EQUIVALENT ROOM-TEMPERATURE PUMPING TIME OF A WALL BAKE

A warm night can replace a long pump-down at room temperature. This page derives the exchange rate, t_eq = τ0 (tb/τ0)^(Tb/T), states what "equivalent" means in it, and follows each parameter to its limits.

1. Model and conventions

The system is a model of a water-covered aluminium wall. Water molecules sit on independent sites with desorption energy E ≥ 0. The premises are:

- Desorption is first order, with mean residence time τ(E,T) = τ0 exp(E/kT).
- All sites share one attempt time τ0, independent of temperature.
- Every desorbed molecule is pumped away, so there is no readsorption.
- All sites are occupied at the start, and the wall changes temperature in steps.

Here k is Boltzmann's constant, T the room temperature, Tb the bake temperature and tb the bake time. Three abbreviations recur:

b = tb/τ0,  L = ln b,  r = Tb/T.

The setting has T = 295 K, Tb = 360 K and tb = 43200 s, a night of 12 h. The attempt time is assumed to be τ0 = 10⁻¹³ s. All numbers below therefore belong to the model.

2. The result

The occupation n of a site obeys dn/dt = −n/τ. After the bake, the surviving fraction is

S(E) = exp[−b exp(−E/kTb)].

Define the clearing front E* as the energy at which S = 1/e. The inner product b exp(−E*/kTb) is then 1, which gives

E* = kTb ln(tb/τ0) = kTb L.

Pumping at T for a time t puts its front at kT ln(t/τ0). Setting the two fronts equal gives ln(t_eq/τ0) = rL, or

t_eq = τ0 (tb/τ0)^(Tb/T).

For the setting, E* = 1.26 eV and t_eq = 3.32 × 10⁸ s. With a year of 365 days, that is 10.5 years. The gain t_eq/tb is 7690.

The front is not a sharp edge. Solving S(E) for E gives E = E* − kTb ln(−ln S). Between S = 1/10 and S = 9/10 the energy rises by kTb ln[ln 10 / ln(10/9)], here 0.0957 eV. After pumping at T the same formula holds with kT in place of kTb. The two treatments thus share the position of the front but not its width. Section 5 works out the consequence.

3. Dimensional analysis

The quantities t_eq, tb, τ0, kTb and kT carry two independent dimensions, time and energy. Five quantities minus two dimensions leave three groups:

t_eq/τ0 = f(b, r).

Dimensional analysis stops there. The Arrhenius law supplies f = b^r. This form is consistent under a detour: converting the bake to an intermediate temperature with ratio r1, and from there to T with ratio r2, gives (b^r1)^r2 = b^(r1 r2), the same as the direct conversion.

Boltzmann's constant drops out of t_eq because the front energy has been eliminated. It returns in E*, through the group E*/kTb = L.

4. Limits of each parameter

Bake temperature, near T. Write Tb = T(1 + ε). Then

t_eq/tb = exp(εL) = 1 + εL + (εL)²/2 + …

The expansion parameter is εL, not ε. The crossover from linear to exponential gain lies at εL = 1, which is a warming of

ΔT1 = T/L = 7.26 K.

Each further ΔT1 multiplies t_eq by e, and each tenfold gain costs ΔT1 ln 10 = 16.7 K. The setting warms the wall by 8.95 times ΔT1. The linear form would give a gain of 9.95 in place of 7690.

Bake temperature, far from T. For large Tb, ln(t_eq/τ0) grows in proportion to Tb at fixed tb. In the formal limit Tb → 0,

t_eq = τ0 [1 + rL + (rL)²/2 + …].

The crossover is rL = 1, or Tb = ΔT1. There E* = kT.

Room temperature. At fixed bake, ln(t_eq/τ0) = E*/kT. It diverges as T → 0, and t_eq → τ0(1 + E*/kT) as T → ∞. If the reference temperature is lowered from T to T − δ, then

ln t_eq rises by rL (δ/T)(1 + δ/T + …).

For δ = 10 K the full formula multiplies t_eq by 5.69. An equivalent time therefore needs its reference temperature beside it.

Bake time. At fixed temperatures t_eq ∝ tb^r, so doubling the bake time multiplies t_eq by 2^r = 2.33. At the short end, write tb = τ0(1 + λ):

t_eq = τ0 [1 + rλ + r(r − 1)λ²/2 + …],
E* = kTb (λ − λ²/2 + …).

The boundary is tb = τ0. There E* = 0 and t_eq = tb for every r. At the long end, with r > 1, the gain grows without bound as b^(r−1).

Attempt time. At fixed tb, t_eq ∝ τ0^(1−r). For r > 1 it diverges as τ0 → 0. Near the other end, τ0 = tb(1 − μ), it becomes

t_eq = tb [1 + (r − 1)μ + r(r − 1)μ²/2 + …].

A tenfold larger τ0 multiplies the setting's t_eq by 10^(1−r) = 0.602 and lowers E* by kTb ln 10 = 0.0714 eV.

Time against temperature. Raising Tb by δ multiplies t_eq by exp(Lδ/T). Lengthening the bake by a factor f multiplies it by f^r. The two are equal when

f = exp(Lδ/Tb).

For the setting, 10 K of extra warming does the work of a bake 3.09 times as long.

5. Equivalent in which sense?

Equal fronts do not imply equal removed amounts or equal outgassing rates. To compare them, let the sites have a constant density g per unit area and energy for all E ≥ 0.

Removed amount. Pumping at T for a time t removes

N = g ∫ {1 − exp[−(t/τ0) exp(−E/kT)]} dE, from E = 0 to ∞.

Substitute y = (t/τ0) exp(−E/kT), so that dE = −kT dy/y. Then

N = g kT ∫ (1 − e^(−y)) dy/y, from 0 to t/τ0
  = g kT [ln(t/τ0) + γ + E1(t/τ0)].

Here γ = 0.577 is Euler's constant, and the exponential integral satisfies E1(z) < e^(−z)/z. Drop E1 for t ≫ τ0. The bake gives the same expression with Tb and tb. Equal removed amounts then require

t_N = t_eq exp[γ(r − 1)].

Outgassing rate. After the bake the wall is cooled to T. Set u = exp[−(E − E*)/kTb]. The surviving fraction is e^(−u), and the desorption rate per occupied site is

(1/τ0) exp(−E/kT) = u^r / t_eq.

With dE = −kTb du/u, and the upper limit b replaced by ∞ for b ≫ r and b ≫ 1, the rate per unit area is

q = (g kTb/t_eq) ∫ u^(r−1) e^(−u) du = g kTb Γ(r)/t_eq.

A wall pumped at T for a time t ≫ τ0 has r = 1 in this formula, hence q = g kT/t. Equal rates require

t_q = t_eq/Γ(1 + r),

where r Γ(r) = Γ(1 + r) was used.

For the setting the three times are:

equal rate:            t_q  = 9.45 years
equal front:           t_eq = 10.5 years
equal removed amount:  t_N  = 12.0 years

Near r = 1, with r = 1 + ε,

t_q = t_eq [1 − (1 − γ)ε + …],  t_N = t_eq [1 + γε + …].

All three merge as Tb → T. For large r, still with r ≪ b, Stirling's formula gives

t_eq/t_q = √(2πr) (r/e)^r [1 + 1/(12r) + …].

Since Γ(3) = 2, the rate criterion reaches a factor of 2 at Tb = 2T, here 590 K. The removed-amount criterion reaches that factor at r = 1 + ln 2/γ, or Tb = 649 K.

6. What happens after the bake

Continue pumping at T for a time t after cooling, and let s = t/t_eq. The extra time multiplies the surviving fraction by exp(−s u^r). For the same constant density,

q(t) = (g kTb/t_eq) J(s),
J(s) = ∫ u^(r−1) exp(−u − s u^r) du, from 0 to ∞.

Early regime, s ≪ 1. Expanding the factor exp(−s u^r) gives

J = Γ(r) − s Γ(2r) + …

The rate stands on a plateau and falls linearly at first.

Late regime, s ≫ 1. The factor exp(−s u^r) now confines the integral to small u, so expand e^(−u) instead. With v = s u^r,

J = (1/rs) [1 − Γ(1 + 1/r) s^(−1/r) + …].

The leading term gives q = g kT/t, the law of a wall that was never baked.

Crossover. The two leading terms meet at Γ(r) = 1/(rs), that is at t = t_eq/Γ(1 + r) = t_q. The equal-rate time therefore has a second meaning: it is how long the plateau lasts. At this crossing the full integral gives 0.462 of the plateau rate.

The full outgassing rate after the bake is compared here with its two leading terms, the plateau and the 1/t law, for Tb = 360 K and T = 295 K. The rate is divided by its plateau value and the time by t_eq. The full curve lies below both terms, farthest around their crossing at t_q, and approaches the plateau at early times and the 1/t law at late times.

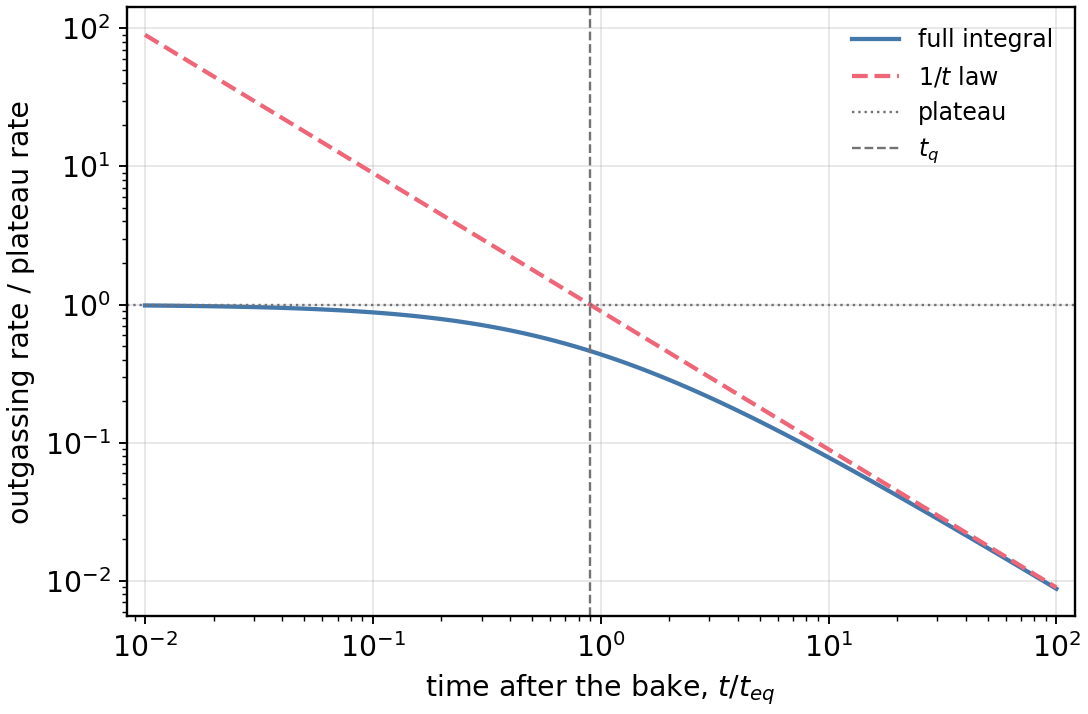

Compare the plateau with a wall pumped at T for the same night without a bake. The ratio of rates is tb/t_q = 1.45 × 10⁻⁴.

7. Numbers for other bake temperatures

All rows use the same night, the same T and the same assumed τ0.

Tb = 320 K:  E* = 1.12 eV,  t_eq = 15.6 days
Tb = 340 K:  E* = 1.19 eV,  t_eq = 245 days
Tb = 360 K:  E* = 1.26 eV,  t_eq = 3840 days
Tb = 400 K:  E* = 1.40 eV,  t_eq = 9.46 × 10⁵ days

8. Crossovers at a glance

- Tb − T = T/L: the gain passes from linear to exponential in the warming.
- Tb = T/L: the front energy E* equals kT.
- tb = τ0: the front starts at E* = 0, and t_eq = tb.
- Tb = 2T: equal-front and equal-rate times differ by a factor of 2.
- t = t_q after the bake: the outgassing plateau gives way to the 1/t law.

The first three follow from the premises of section 1. The last two also use the constant site density of section 5.